\subsection*{The question}

\textbf{Student:} A rigid rotor confined to a plane has moment of inertia $I$ and a dipole moment $\mu$ at angle $\varphi$ to a static in-plane field $\mathcal{E}$. With $B=\hbar^2/(2I)$ and $\lambda=\mu\mathcal{E}/B$, its Hamiltonian on $2\pi$-periodic functions is
\begin{equation}
H=H_0+\lambda V,\qquad H_0=-B\frac{d^2}{d\varphi^2},\qquad V=-B\cos\varphi .
\end{equation}
The states $|m\rangle=e^{im\varphi}/\sqrt{2\pi}$, with $m$ an integer, have unperturbed energies $Bm^2$, and
\begin{equation}\label{eq:elements}
\langle m'|V|m\rangle=-\frac{B}{2}\left(\delta_{m',m+1}+\delta_{m',m-1}\right).
\end{equation}
So $V$ vanishes within the pair $m=\pm1$. Why can't I apply the nondegenerate second-order formula to each state?

\textbf{Lecturer:} Because $V$ connects $+1$ to $-1$ in two steps through $m=0$, which is the same order as the shift you want. To treat this in general, let $H_0$ be self-adjoint and bounded below, with a discrete spectrum. Its level $E_0$ has finite degeneracy $g$, and all other levels lie at least $\Delta>0$ away. Let $P$ project onto this degenerate manifold, and put $Q=1-P$. Take $\lambda$ real and $V$ Hermitian with finite operator norm $v$. With orthonormal eigenstates $|k\rangle$ of $H_0$ outside the manifold, of energies $E_k$, define
\begin{equation}
R=\sum_{k}\frac{|k\rangle\langle k|}{E_0-E_k},\qquad A=PVP,\qquad W=PVRVP .
\end{equation}
In an orthonormal basis of the manifold, $A$ and $W$ are Hermitian $g\times g$ matrices, and
\begin{equation}\label{eq:W}
W_{ij}=\sum_{k}\frac{V_{ik}V_{kj}}{E_0-E_k}.
\end{equation}
For each eigenvalue $a$ of $A$, let $P_a$ project onto its eigenspace in the manifold. The good states $\psi_0$ are the limits of eigenvectors of $H$ as $\lambda\to0$. I claim that
\begin{equation}\label{eq:claim}
\begin{gathered}
P_a\psi_0=\psi_0,\qquad P_aWP_a\,\psi_0=w\,\psi_0,\\
E=E_0+\lambda a+\lambda^2w+O(\lambda^3).
\end{gathered}
\end{equation}
If $A=aP$, then $P_a=P$ and you diagonalise the whole of $W$. If $A$ splits the level partly, you diagonalise $W$ within each remaining degenerate block.

\subsection*{First route: matching powers}

\textbf{Lecturer:} Insert the series
\begin{equation}
E=E_0+\lambda E^{(1)}+\lambda^2E^{(2)}+\cdots,\qquad
\psi=\psi_0+\lambda\psi_1+\lambda^2\psi_2+\cdots
\end{equation}
into $H\psi=E\psi$.

\textbf{Student:} Why should such series exist at a degeneracy?

\textbf{Lecturer:} By Rellich's theorem. For a self-adjoint family $H_0+\lambda V$ with bounded $V$, an isolated level of multiplicity $g$ continues into $g$ eigenvalues and orthonormal eigenvectors that can be chosen analytic near $\lambda=0$. Order zero gives $Q\psi_0=0$, and the next two orders give
\begin{equation}\label{eq:first}
(E_0-H_0)\psi_1=(V-E^{(1)})\psi_0,
\end{equation}
\begin{equation}\label{eq:second}
(E_0-H_0)\psi_2=(V-E^{(1)})\psi_1-E^{(2)}\psi_0 .
\end{equation}
The projector $P$ annihilates both left sides. Applied to (\ref{eq:first}), it gives $A\psi_0=E^{(1)}\psi_0$, so $E^{(1)}=a$ and $P_a\psi_0=\psi_0$ for some $a$. Applying $R$ to (\ref{eq:first}), with $R(E_0-H_0)=Q$ and $R\psi_0=0$, gives
\begin{equation}
Q\psi_1=RV\psi_0 .
\end{equation}

\textbf{Student:} That leaves $P\psi_1$ unknown, and it enters the next equation. You can't just drop it.

\textbf{Lecturer:} I keep it. Put $\psi_1=P\psi_1+RV\psi_0$ into (\ref{eq:second}) and apply $P$:
\begin{equation}\label{eq:solv}
(A-a)P\psi_1+W\psi_0=E^{(2)}\psi_0 .
\end{equation}
If $A=aP$, the first term vanishes whatever $P\psi_1$ is, and $\psi_0$ is an eigenvector of $W$. Otherwise apply $P_a$. Since $P_a(A-a)=0$, the unknown disappears again:
\begin{equation}
P_aWP_a\,\psi_0=E^{(2)}\psi_0 .
\end{equation}
This is (\ref{eq:claim}) with $w=E^{(2)}$. The $g$ limits $\psi_0$ form an orthonormal basis of the manifold, so every eigenvalue of every block occurs with its multiplicity.

\textbf{Student:} But $W$ also has elements between different blocks. Where did they go?

\textbf{Lecturer:} Apply $P_b$, for an eigenvalue $b\ne a$ of $A$, to (\ref{eq:solv}):
\begin{equation}\label{eq:mix}
P_b\psi_1=\frac{P_bW\psi_0}{a-b}.
\end{equation}
They fix the first-order mixing between blocks, which does not enter $E^{(2)}$.

\subsection*{Second route: eliminating the outside states}

\textbf{Student:} Your argument rests on analyticity. Can you do without it and bound the error?

\textbf{Lecturer:} Yes. Assume $0<|\lambda|v\le\Delta/4$. Weyl's inequality says that a bounded Hermitian perturbation moves each ordered eigenvalue by at most its norm. Hence $g$ eigenvalues of $H$ lie in the window $|E-E_0|\le|\lambda|v$, and the others stay at least $3\Delta/4$ from $E_0$. So do the eigenvalues of $QHQ$ on the range of $Q$. For $E$ in the window, the inverse on that range therefore exists:
\begin{equation}
G(E)=(E-QHQ)^{-1},\qquad \|G(E)\|\le\frac{2}{\Delta}.
\end{equation}
Write $p=P\psi$ and $q=Q\psi$. The Schr\"odinger equation becomes
\begin{equation}
(E-E_0-\lambda A)p=\lambda PVq,\qquad (E-QHQ)q=\lambda QVp .
\end{equation}
The second equation gives $q=\lambda GQVp$, and the first becomes
\begin{equation}\label{eq:eff}
H_{\mathrm{eff}}(E)\,p=Ep,\qquad
H_{\mathrm{eff}}(E)=E_0+\lambda A+\lambda^2PVQ\,G(E)\,QVP .
\end{equation}

\textbf{Student:} Now the matrix depends on its own eigenvalue.

\textbf{Lecturer:} That dependence can be bounded. On the range of $Q$,
\begin{equation}
G-R=G\,(R^{-1}-G^{-1})\,R=G\,(E_0-E+\lambda QVQ)\,R .
\end{equation}
The three factors have norms of at most $2/\Delta$, $2|\lambda|v$ and $1/\Delta$. Therefore
\begin{equation}\label{eq:bound}
H_{\mathrm{eff}}(E)=E_0+\lambda A+\lambda^2W+D(E),\qquad
\|D(E)\|\le\frac{4|\lambda|^3v^3}{\Delta^2},
\end{equation}
with $D$ Hermitian.

\textbf{Student:} Each level still has its own matrix. Couldn't two levels claim the same eigenvalue of $W$ and leave another unused?

\textbf{Lecturer:} Count them. For a trial vector $p+q$, the substitution $q=q'+\lambda GQVp$ completes the square:
\begin{equation}
\langle\psi|(H-E)|\psi\rangle
=\langle p|(H_{\mathrm{eff}}(E)-E)|p\rangle+\langle q'|(QHQ-E)|q'\rangle .
\end{equation}
By Sylvester's law of inertia, the numbers of negative and of zero eigenvalues agree on the two sides. The last form has no zero eigenvalue, and as many negative ones as $H$ has levels below the window. Thus the $n$th level in the window is the $n$th eigenvalue of $H_{\mathrm{eff}}$ evaluated at that level. Weyl's inequality then pairs the $g$ levels, in order, with the eigenvalues of $E_0+\lambda A+\lambda^2W$, within the bound (\ref{eq:bound}). For $A=aP$ those eigenvalues are $E_0+\lambda a+\lambda^2w$.

\textbf{Student:} And for partial splitting, where $A$ and $W$ need not commute?

\textbf{Lecturer:} Eliminate once more. Equation (\ref{eq:eff}) reads $Mp=\eta p$, where
\begin{equation}
M=A+\lambda W+\frac{D}{\lambda},\qquad \eta=\frac{E-E_0}{\lambda}.
\end{equation}
Each $\eta$ lies within $\|M-A\|=O(\lambda)$ of some $a$. Let $\delta$ be the distance from $a$ to the nearest other eigenvalue of $A$, and require
\begin{equation}\label{eq:small}
|\lambda|\,\|W\|+\frac{4\lambda^2v^3}{\Delta^2}\le\frac{\delta}{4}.
\end{equation}
The elimination and the counting now repeat, with $A$ in place of $H_0$ and $\delta$ in place of $\Delta$. With $P'=P-P_a$ and $p_a=P_ap$,
\begin{equation}
\left[P_aMP_a+P_aMP'\,(\eta-P'MP')^{-1}P'MP_a\right]p_a=\eta\,p_a .
\end{equation}
Because $P_aAP'=0$, each coupling between blocks is $O(\lambda)$, while the inverse has norm at most $2/\delta$. The second term is thus $O(\lambda^2)$, as is $D/\lambda$. Subtracting $ap_a$ and dividing by $\lambda$ leaves
\begin{equation}
\left[P_aWP_a+O(\lambda)\right]p_a=\frac{E-E_0-\lambda a}{\lambda^2}\,p_a ,
\end{equation}
which gives the energies in (\ref{eq:claim}). For normalised $\psi$, both $q$ and $P'p$ are $O(\lambda)$, so any limit of $\psi$ lies in the block and is an eigenvector of $P_aWP_a$.

\subsection*{Two checks}

\textbf{Student:} Then what was wrong with my answer for the rotor?

\textbf{Lecturer:} There $E_0=B$, $A=0$ and $\Delta=v=B$. By (\ref{eq:elements}), a diagonal element of (\ref{eq:W}) passes through $m=0$, with denominator $B$, and through $m=2$ or $m=-2$, with denominator $-3B$. The off-diagonal element passes through $m=0$ alone. In the basis $|{+1}\rangle,|{-1}\rangle$,
\begin{equation}
W=\frac{B}{4}\begin{pmatrix}1-\frac13&1\\ 1&1-\frac13\end{pmatrix}
=B\begin{pmatrix}\frac16&\frac14\\ \frac14&\frac16\end{pmatrix}.
\end{equation}
The eigenvectors are $(|{+1}\rangle\pm|{-1}\rangle)/\sqrt2$. Up to phases, the good states and their energies through second order are
\begin{equation}
\begin{aligned}
\psi_c&=\frac{\cos\varphi}{\sqrt\pi},&\qquad E_c&=B+\frac{5}{12}\,\frac{\mu^2\mathcal{E}^2}{B},\\
\psi_s&=\frac{\sin\varphi}{\sqrt\pi},&\qquad E_s&=B-\frac{1}{12}\,\frac{\mu^2\mathcal{E}^2}{B}.
\end{aligned}
\end{equation}
Each energy is in error by at most $4|\lambda|^3B$ for $|\lambda|\le1/4$. Your formula keeps the diagonal of $W$, so it gives both states the mean shift $\lambda^2B/6$ and misses the splitting $\lambda^2B/2$.

At $\lambda=0.05$, numerical diagonalisation of $H$ in the basis $|m|\le8$ gives $(E-B)/(\lambda^2B)=0.41612$ and $-0.08333$. The eigenvalues of $W/B$ are $0.41667$ and $-0.08333$.

The scaled shift $(E-B)/(\lambda^2B)$ of each level, from the same diagonalisation, is plotted against $\lambda$. As $\lambda\to0$ the two curves approach the eigenvalues $5/12$ and $-1/12$ of $W/B$, and neither approaches the $1/6$ of your formula. Beyond $\lambda=1/4$, where our error bound is no longer guaranteed, the sine state stays close to its second-order value, while higher orders pull the cosine state visibly below its own.

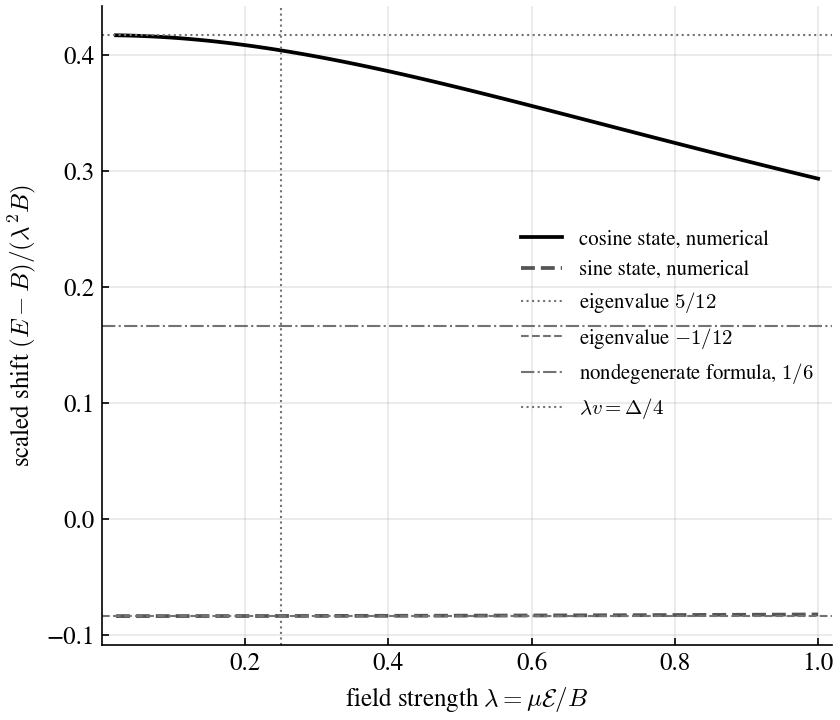

\textbf{Student:} A pair cannot split partly. Show me a case where the blocks matter.

\textbf{Lecturer:} Take an assumed four-state model, in units with $\Delta=1$:
\begin{equation}
H_0=\mathrm{diag}(0,0,0,1),\qquad
V=\begin{pmatrix}0&0&0&1\\0&0&0&1\\0&0&1&1\\1&1&1&0\end{pmatrix}.
\end{equation}
Here $A=\mathrm{diag}(0,0,1)$ and every element of the $3\times3$ matrix $W$ is $-1$. The whole of $W$ has eigenvalues $-3,0,0$. The blocks instead give $w=-2,0$ for $a=0$ and $w=-1$ for $a=1$. To decide between them, expand the determinant:
\begin{equation}
\begin{gathered}
\det(E-H)=E\,f(E),\\
f(E)=E\left[(E-\lambda)(E-1)-\lambda^2\right]-2\lambda^2(E-\lambda).
\end{gathered}
\end{equation}
One root is $E=0$. Further, $f(w\lambda^2)=(w+2)\lambda^3+O(\lambda^4)$ and $f(\lambda+w\lambda^2)=-(w+1)\lambda^3+O(\lambda^4)$. The roots therefore follow the block values.

\subsection*{What each route assumes}

\textbf{Student:} Haven't you used the same premises twice?

\textbf{Lecturer:} Both routes use an isolated level of finite degeneracy and a bounded Hermitian $V$. The first adds the existence of power series for energies and states, supplied by Rellich's theorem. It yields coefficients, including the mixing (\ref{eq:mix}), but the matching itself supplies neither a range of $\lambda$ nor an error bound.

The second assumes no series. It needs $|\lambda|v\le\Delta/4$ for the inverse, a spectrum bounded below for the counting, and condition (\ref{eq:small}) to separate the blocks.

\textbf{Student:} What if an eigenvalue $w$ is repeated within a block, or $\delta$ is too small for (\ref{eq:small})?

\textbf{Lecturer:} A simple $w$ fixes its good state up to normalisation and phase. For a repeated $w$, either route fixes the subspace and leaves the basis within it undetermined at this order. If (\ref{eq:small}) fails, stop the second route after its first elimination, which did not use $\delta$. For $|\lambda|v\le\Delta/4$, the eigenvalues of $E_0+\lambda A+\lambda^2W$ on the whole manifold still give all $g$ levels to within $4|\lambda|^3v^3/\Delta^2$.